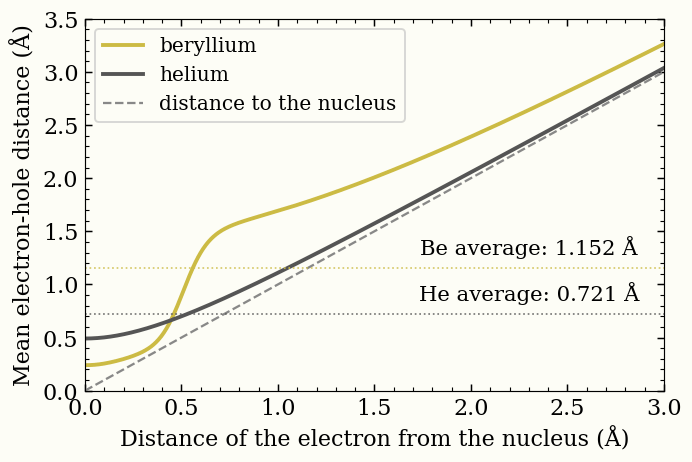

**Left edge, yellow curve.** Place one electron of a beryllium atom at the nucleus and follow it outward. Its exchange hole is the unit of same-spin density that antisymmetry removes around it. From the nucleus, the mean distance to the hole is simply the hole's mean radius, so the two intercepts compare sizes directly: beryllium's hole starts about half as wide as helium's. The electron is mostly 1s here, and its hole is a compact 1s cloud.

**Dark curve, whole length.** Helium is the control. With one occupied orbital $\varphi$, the hole is $|\varphi|^2$ wherever the electron sits. For such a fixed hole, the triangle inequality forbids the mean distance from growing faster than the electron moves. The dark curve obeys: it is never steeper than the dashed line.

**Yellow curve, from the crossing to 0.6 Å.** Our electron breaks that limit. The curve climbs about four times as steeply as the dashed line, so the hole itself must be changing. In this stretch the 2s density overtakes the 1s density, and the hole turns from a core cloud into a valence cloud. Much of it is transferred outward while the electron advances less than 0.2 Å.

**Yellow curve, just beyond the shoulder.** Now the slope drops below that of the dashed line. The electron is moving through the inside of a broad 2s hole: a step outward takes it away from some of the cloud and towards the rest, and the two changes partly cancel.

**Right edge, gap above the dashed line.** Outside most of its hole, an electron at radius $r$ has a mean electron-hole distance of about $r+\langle s^2\rangle/(3r)$, where $s$ is the radius of a point in the hole. Read the yellow gap at $r=3$ Å, multiply by $3r$ and take the root: the hole's rms radius is about 1.5 Å. The hole has stayed behind, centred on the nucleus.

**Yellow dotted line.** This is the average over all positions, weighted by the electron density. It cuts the curve on the steep rise, so it describes a changeover between shells and is typical of neither. Split it: give the two core electrons about 0.3 Å, and the two valence electrons must average $2\times1.152-0.3\approx2.0$ Å. Find that height on the yellow curve and drop to the horizontal axis: you land at a typical 2s radius.

**Both solid curves, provenance.** They use compact analytic approximations to the Hartree–Fock orbitals; the dotted averages come from Hartree–Fock calculations in large basis sets. The hole contains exchange only, without Coulomb correlation.